# Remark on the claimed valley filter

The manuscript concludes that 1 nm of SiO₂ blocks electrons from silicon's four side valleys, leaving the two valleys at parallel wavevector $k_\parallel=0$ to carry the tunnelling. Panel (c) doesn't establish this.

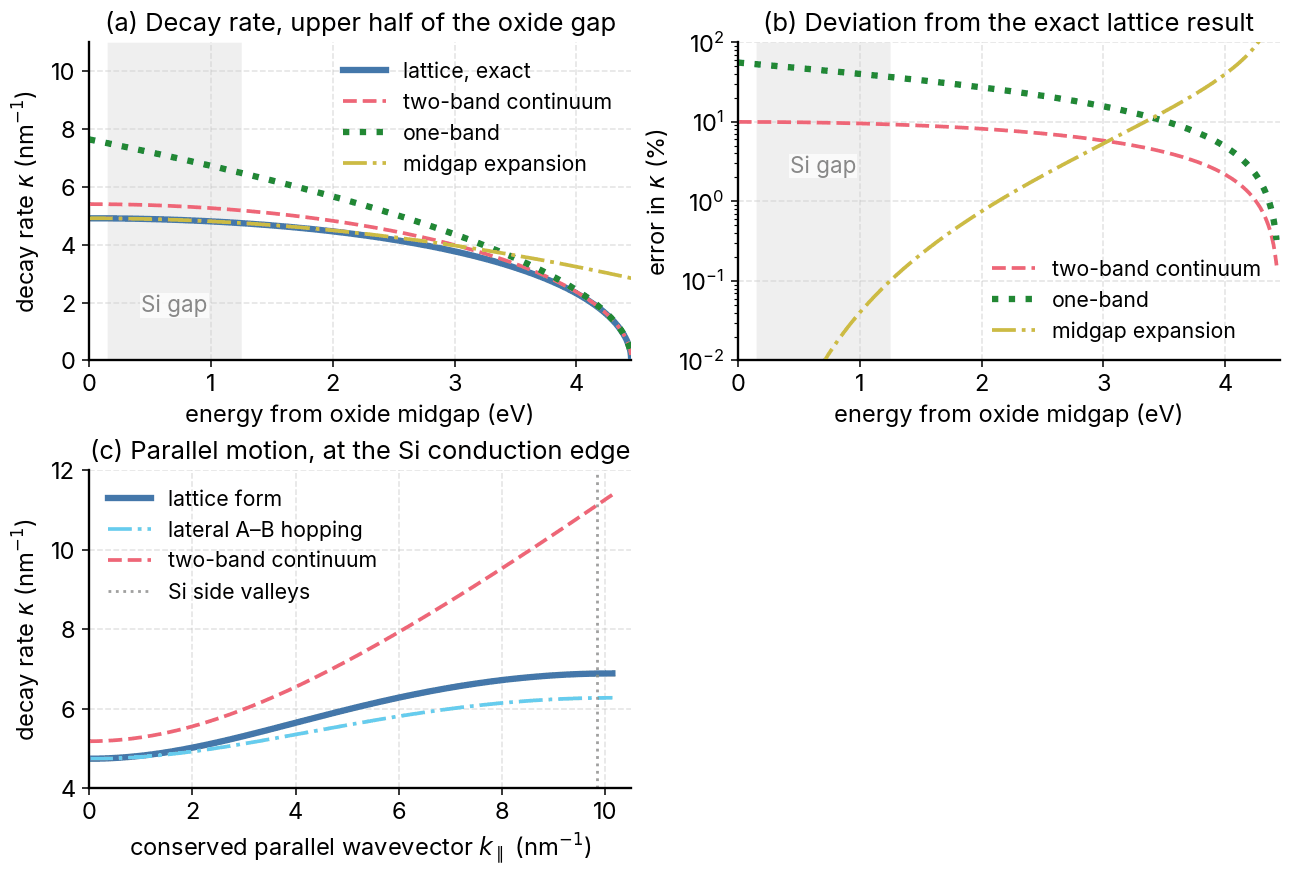

## What the curves allow

If the decay rate $\kappa$ rises by $\Delta\kappa$, the density after a thickness $d$ falls by an additional factor $e^{-2\Delta\kappa d}$. Take each curve's rise from its left end to the dotted line, with $d=1$ nm. The salmon curve gives a suppression of about $10^{-5}$, the blue about 1/70 and the light blue about 1/20. All three share the same in-plane mass at the band edge. The strong filter therefore comes from extending the continuum formula almost to the zone boundary, where a mass no longer fixes the bands.

Below $k_\parallel\approx1$ nm⁻¹ the choice hardly matters: each curve rises by at most about 0.1 nm⁻¹, costing no more than 20% of the density. Energy is also a minor influence for electrons near the silicon conduction edge, the right side of the grey band in panel (a). Over the next 0.5 eV, the blue curve falls by less than 0.2 nm⁻¹, a factor below 1.5 over the same thickness.

The small errors in panel (b) can't support the claim either. They measure agreement with an alternating-hopping chain whose parameters were fitted to a rough gap and mass, not agreement with the oxide.

## What would be needed

1. Decay rates from a realistic oxide band structure, at the silicon conduction edge and at the side-valley $k_\parallel$. These would choose between a factor of tens and one of $10^5$.
2. Transmission through disordered oxide structures, resolved by incoming valley. An amorphous oxide need not conserve $k_\parallel$, so a side-valley electron could scatter into a more slowly decaying state. This calculation would also include the coupling at the interface, which $\kappa$ leaves out.

Until then, I'd ask the authors to restrict the conclusion to the model: side-valley states decay faster if $k_\parallel$ is conserved, by an amount that depends on the assumed lateral bands.